# How to read an area diagram and its map: Compton scattering or pair production?

A cross section is an area, so it can be drawn as one. Here the areas compare two things a photon can do in an atom: scatter off an electron (Compton) or turn into an electron–positron pair near the nucleus. Both are calculated to lowest order, for free electrons and a bare nucleus.

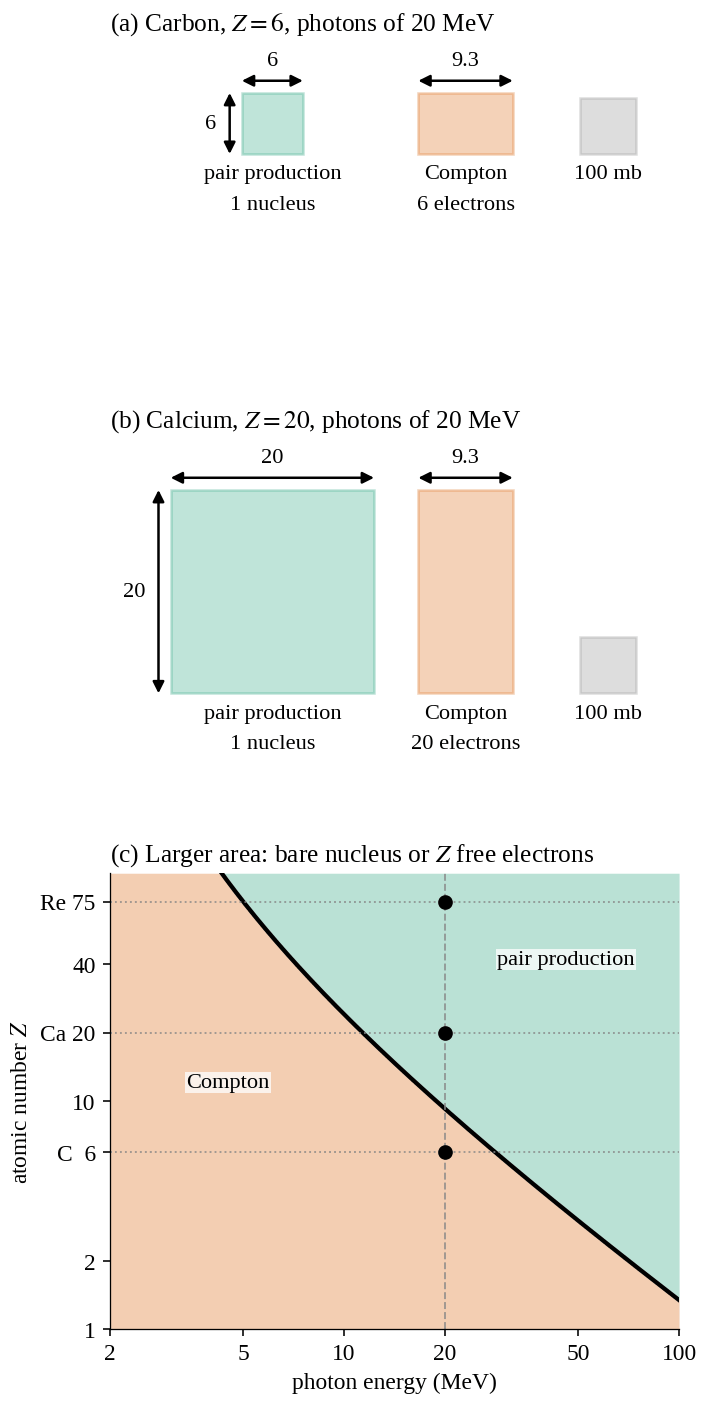

**1. Set the scale.** The grey square is 100 mb in both upper panels. Step its side along the edge of calcium's green square: it fits about 3.6 times. The green area is therefore about $3.6^2 \approx 13$ grey squares, or 1.3 barns.

**2. Find the shared side.** In each panel, the green and orange shapes have the same height, the atomic number $Z$. Only the widths need comparing. The green width is also $Z$, because pair production on a nucleus grows as $Z^2$. The orange width stays at 9.3, because $Z$ electrons simply scatter $Z$ times as much as one. Carbon's orange shape is the wider one; calcium's is the narrower.

**3. Carry the width to the map.** In panel (c), go up the dashed line at 20 MeV to the black curve. The height where they meet is the orange width from the panels above. The whole curve is that width, redrawn for every photon energy, with pair production for $Z=1$ at that energy as the unit of area. It falls because Compton scattering weakens with energy over this range while pair production strengthens.

**4. Choose by energy.** Follow the dotted lines for carbon and calcium to the curve and read the two energies below the crossings. Between them, the same photon is more likely to scatter in carbon but to make a pair in calcium. Below both energies, Compton scattering leads in both elements; above both, pair production does. The calculation omits pairs made on the atomic electrons, which matters most at small $Z$, so carbon's true crossing lies somewhat lower.

**5. Read the margin too.** At a fixed energy, the ratio of the areas is

$$\frac{\text{pair production}}{\text{Compton}}=\frac{Z}{Z_\text{curve}},$$

where $Z_\text{curve}$ is the height of the curve. On a logarithmic axis, a ratio is a distance, so a dot's vertical distance from the curve shows how decisively one process leads. For rhenium at 20 MeV, the ratio is $75/9.3 \approx 8$. Corrections for its strong nuclear field could change this by tens of per cent, too little to move the dot across the curve.

**6. Keep share and size apart.** The map's colour names the larger process, not the element in which a process is strongest. Calcium's dot lies in the green region, yet its orange rectangle is $20/6 \approx 3.3$ times as large as carbon's. Per atom, calcium is the better choice for both processes; carbon is better when scattering should outnumber pairs.